# Barrier height of a grain boundary from two relaxation frequencies: an Fe-doped SrTiO₃ bicrystal model

## Problem

A bicrystal of Fe-doped SrTiO₃ has one flat grain boundary, and the current crosses it at right angles. Its impedance is described by two elements in series, one for the bulk and one for the boundary. Each element is a resistance $R$ in parallel with a capacitance $C$ and has the frequency $f=1/(2\pi RC)$.

**Data of the exercise**

- Temperature: $T=$ 500 K.
- Fe content: 0.05 % of the Ti sites.
- Bulk frequency: $f_b=$ 10 kHz.
- Boundary frequency: $f_{gb}=$ 2 Hz.
- Combined length of the two bulk sections: $d=$ 1 mm.
- Cross-section: $A=$ 10 mm².

**Compiled value**

- Cubic lattice constant of SrTiO₃: $a=$ 3.905 Å at room temperature (Yubo Zhang 2017). I keep this cell volume at the working temperature.

**Assumed for the model**

- The relative permittivity is $\varepsilon_r=$ 170 at the working temperature, the same in the bulk and near the boundary.
- Each Fe ion sits on a Ti site, carries the charge $-e$ relative to the perfect lattice, and does not move.
- Oxygen vacancies of charge $+ze$ with $z=2$ compensate the Fe in the bulk and carry the current.

**Find**

1. the barrier potential $\phi_0$;
2. the depletion width $L$ on each side and the core charge per area $Q$;
3. the resistivities, the resistances and the boundary capacitance;
4. the resistivity ratio that a trace of singly charged positive carriers would have at the same barrier.

## Solution

### Conventions and premises

I put the boundary core at $x=0$ and measure the potential $\phi$ from the bulk, so $\phi_0=\phi(0)>0$. Here $e$ is the positive elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$. The core is a plane with a fixed positive charge $Q$ per area and no resistance of its own.

The acceptors have the uniform density $N_A$. For $|x|<L$ I leave the charge of the mobile vacancies out of Poisson's equation. For $|x|>L$ the crystal is neutral and $\phi=0$. The vacancies are dilute, follow Boltzmann statistics and have a uniform mobility.

### Step 1: the parabola

On the right-hand side of the core the charge density is $-eN_A$, so

$$\frac{d^2\phi}{dx^2}=\frac{eN_A}{\varepsilon},\qquad \phi(L)=0,\qquad \phi'(L)=0 .$$

Two integrations from the edge inwards give

$$\phi(x)=\frac{eN_A}{2\varepsilon}(L-x)^2=\phi_0\left(1-\frac{x}{L}\right)^2,\qquad L=\sqrt{\frac{2\varepsilon\phi_0}{eN_A}} .$$

The left-hand side is the mirror image. Overall neutrality fixes the core charge at $Q=2eN_AL$.

### Step 2: the mean resistivity of the layer

In equilibrium the vacancy density is $c(x)=c_b\,e^{-ze\phi(x)/k_BT}$. With a uniform mobility the local resistivity is therefore $\rho(x)=\rho_b\,e^{ze\phi(x)/k_BT}$.

I write the reduced barrier as $\beta=ze\phi_0/k_BT$ and define $\rho_{gb}$ as the average of $\rho(x)$ over the layer. With $u=1-x/L$,

$$\frac{\rho_{gb}}{\rho_b}=\int_0^1 e^{\beta u^2}\,du\equiv m(\beta).$$

To find the behaviour at large $\beta$ I substitute $t=\beta(1-u^2)$:

$$m(\beta)=\frac{e^{\beta}}{2\beta}\int_0^{\beta}\frac{e^{-t}}{\sqrt{1-t/\beta}}\,dt .$$

For $t<\beta/2$ the integrand is bounded by $\sqrt2\,e^{-t}$ and tends to $e^{-t}$. The part with $t>\beta/2$ is at most $\sqrt2\,\beta e^{-\beta/2}$ and vanishes as $\beta\to\infty$. The integral thus tends to 1. Expanding the square root gives the next terms:

$$m(\beta)\simeq\frac{e^{\beta}}{2\beta}\left(1+\frac{1}{2\beta}+\frac{3}{4\beta^2}+\dots\right).$$

So the compact formula

$$\frac{\rho_{gb}}{\rho_b}\simeq\frac{e^{ze\phi_0/k_BT}}{2ze\phi_0/k_BT}$$

is the leading term for $ze\phi_0\gg k_BT$. I solve with the full integral $m(\beta)$ and use the leading term as a comparison.

### Step 3: from resistivities to relaxation times

I need $R$ and $C$ of the boundary for a small voltage $v$, the potential of the left bulk minus that of the right bulk.

**Capacitance.** The core charge is fixed, so neutrality keeps the sum of the two widths at $2L$. If the right layer widens by $\delta$, the left one shrinks by $\delta$. The difference between the two barrier heights is

$$v=\frac{eN_A}{2\varepsilon}\left[(L+\delta)^2-(L-\delta)^2\right]=\frac{2L}{\varepsilon}\,eN_A\delta .$$

The charge moved per area is $eN_A\delta$, hence $C_{gb}=\varepsilon A/(2L)$.

**Resistance.** The vacancy current is driven by the gradient of $\psi=\phi+(k_BT/ze)\ln(c/c_b)$:

$$J=-\frac{1}{\rho(x)}\frac{d\psi}{dx}.$$

In equilibrium $d\psi/dx=0$, so to first order in $v$ I may use the equilibrium $\rho(x)$. Storage of mobile charge inside the layer is left out, as in Step 1, so $J$ is the same at every $x$ in the layer. At the outer edges $c=c_b$, and the total drop of $\psi$ equals $v$. Integration gives $v=J\cdot 2L\rho_{gb}$, or

$$R_{gb}=\frac{2L\rho_{gb}}{A}.$$

Conduction and charging add as currents at the same voltage, so $R_{gb}$ and $C_{gb}$ are in parallel. The width cancels in their product:

$$\tau_{gb}=R_{gb}C_{gb}=\varepsilon\rho_{gb}.$$

For the bulk, $R_b=\rho_bd/A$ and $C_b=\varepsilon A/d$ give $\tau_b=\varepsilon\rho_b$. With equal permittivities,

$$\frac{f_b}{f_{gb}}=\frac{\tau_{gb}}{\tau_b}=\frac{\rho_{gb}}{\rho_b}=m(\beta).$$

Each $f$ is also the frequency at which its element has the largest $-\mathrm{Im}\,Z=R\,\omega\tau/(1+\omega^2\tau^2)$: the derivative with respect to $\omega$ vanishes at $\omega\tau=1$.

### Step 4: the barrier

The readings give

$$m(\beta)=\frac{f_b}{f_{gb}}=\text{5000} .$$

The numerical root is $\beta=$ 11.61. With $k_BT/e=$ 43.1 mV and $z=2$,

$$\phi_0=\frac{\beta}{z}\,\frac{k_BT}{e}=\text{0.2502}\ \text{V}.$$

The leading term alone requires $\beta=\ln(2\beta f_b/f_{gb})$. Its large root is 11.67, which corresponds to $\phi_0=$ 0.2513 V. This is higher by 1.2 mV, because the leading term is smaller than $m(\beta)$ and needs a larger barrier to reach the same ratio.

### Step 5: the width and the core charge

The cubic cell contains one Ti site. With $x_{Fe}$ the Fe fraction on these sites,

$$N_A=\frac{x_{Fe}}{a^3}=\text{8.40 × 10¹⁸}\ \text{cm}^{-3}.$$

The permittivity is $\varepsilon=$ 1.51 × 10⁻⁹ F/m. In $L^2=2\varepsilon\phi_0/(eN_A)$ the units are $(\mathrm{F/m})\,\mathrm{V}/(\mathrm{C/m^3})=\mathrm{m^2}$, since $\mathrm{F\,V}=\mathrm{C}$. The results are

$$L=\text{23.7}\ \text{nm},\qquad Q=2eN_AL=\text{0.0637}\ \text{C/m}^2 .$$

Close to the core, $\beta(1-x/L)^2\approx\beta-2\beta x/L$. The local resistivity therefore falls off over the length $L/(2\beta)=$ 1.02 nm. This is shorter than $L$ by the factor $2\beta$, and it is the origin of the denominator in the compact formula.

### Step 6: resistivities and circuit elements

The bulk relaxation time is $\tau_b=1/(2\pi f_b)=$ 1.59 × 10⁻⁵ s. Dividing by $\varepsilon$ gives the unit $\mathrm{s\,m/F}=\Omega\,\mathrm{m}$, since $\mathrm{s/F}=\Omega$:

$$\rho_b=\frac{\tau_b}{\varepsilon}=\text{1.06 × 10⁴}\ \Omega\,\text{m},\qquad
\rho_{gb}=\frac{f_b}{f_{gb}}\,\rho_b=\text{5.29 × 10⁷}\ \Omega\,\text{m}.$$

The geometry then gives:

| Quantity | Formula | Value |
|---|---|---|
| Bulk resistance | $\rho_bd/A$ | 1.06 × 10⁶ Ω |
| Boundary resistance | $2L\rho_{gb}/A$ | 2.50 × 10⁵ Ω |
| Boundary capacitance | $\varepsilon A/(2L)$ | 3.18 × 10⁻⁷ F |
| Boundary relaxation time | $R_{gb}C_{gb}$ | 0.0796 s |

The last entry agrees with $1/(2\pi f_{gb})$.

The resistance ratio $R_{gb}/R_b=$ 0.237 is much smaller than the resistivity ratio, because it contains the additional factor $2L/d=$ 4.73 × 10⁻⁵. The ratio of relaxation times equals $m(\beta)$ without this factor, so it gives the barrier without $L$ or $d$.

### Step 7: a singly charged trace carrier

Let a second positive carrier with $z=1$ be so dilute that it leaves the potential unchanged, and let it have a uniform mobility too. Its reduced barrier is $\beta/2$. Its own mean resistivity in the layer, relative to its value in the bulk, is

$$m(\beta/2)=\text{32.3} .$$

The same potential step thus blocks the doubly charged vacancies more strongly than the singly charged carriers.

The plot below shows the resistivity ratio of both carriers against the barrier potential at $T=$ 500 K, with the leading term for $z=2$ as a comparison. The full curve for $z=2$ reaches the measured frequency ratio at $\phi_0=$ 0.250 V, where the leading term lies only slightly below it. The curve for $z=1$ rises much more slowly and is at 32.3 for the same barrier.

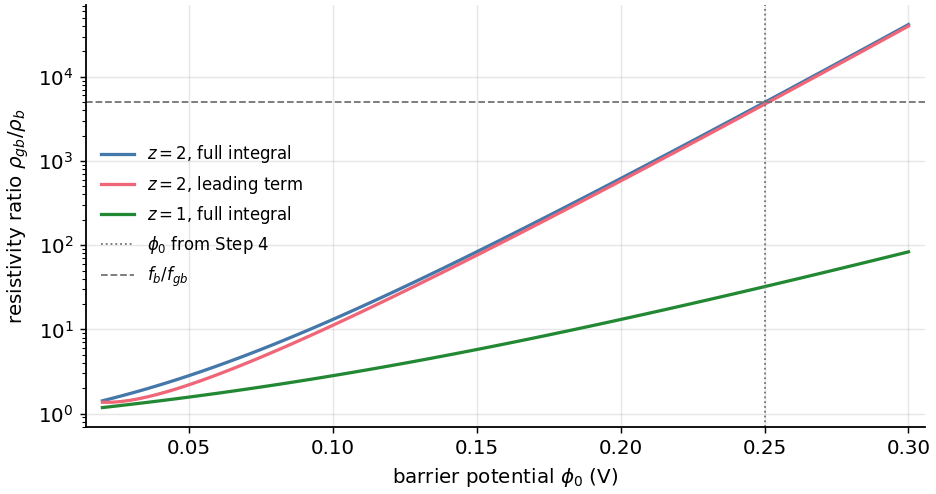

### Check: the mobile charge left out in Step 1

The bulk is neutral, so $zc_b=N_A$. If I keep the vacancies in Poisson's equation, it becomes

$$\frac{d^2\phi}{dx^2}=\frac{eN_A}{\varepsilon}\left(1-e^{-ze\phi/k_BT}\right).$$

I multiply by $\phi'$ and integrate from the bulk, where $\phi=\phi'=0$. The field strength at the core, $E_0=|\phi'(0)|$, follows from

$$E_0^2=\frac{2eN_A\phi_0}{\varepsilon}\left[1-\frac{1-e^{-\beta}}{\beta}\right].$$

The parabola corresponds to a bracket of 1. For large $\beta$ the resistance of one side comes from the region next to the core, where $\phi\approx\phi_0-E_0x$. Its leading term is

$$\frac{\rho_b}{A}\,e^{\beta}\,\frac{k_BT}{zeE_0}.$$

At fixed $\phi_0$, the weaker field multiplies this leading term by

$$\left[1-\frac{1-e^{-\beta}}{\beta}\right]^{-1/2}=\text{1.046} .$$

The answers below keep the depletion premise of Step 1 and do not include this factor.

## Answers for the model

1. $\phi_0=$ 0.250 V.
2. $L=$ 23.7 nm on each side, with $Q=$ 0.0637 C/m².
3. $\rho_b=$ 1.06 × 10⁴ Ω m and $\rho_{gb}=$ 5.29 × 10⁷ Ω m; $R_b=$ 1.06 × 10⁶ Ω and $R_{gb}=$ 2.50 × 10⁵ Ω; $C_{gb}=$ 3.18 × 10⁻⁷ F.
4. The resistivity ratio for the singly charged trace carrier is 32.3.

The barrier follows from the frequency ratio, the temperature and $z$. The assumed permittivity enters $L$, $Q$, the resistivities, the resistances and the capacitance, but cancels in $\phi_0$.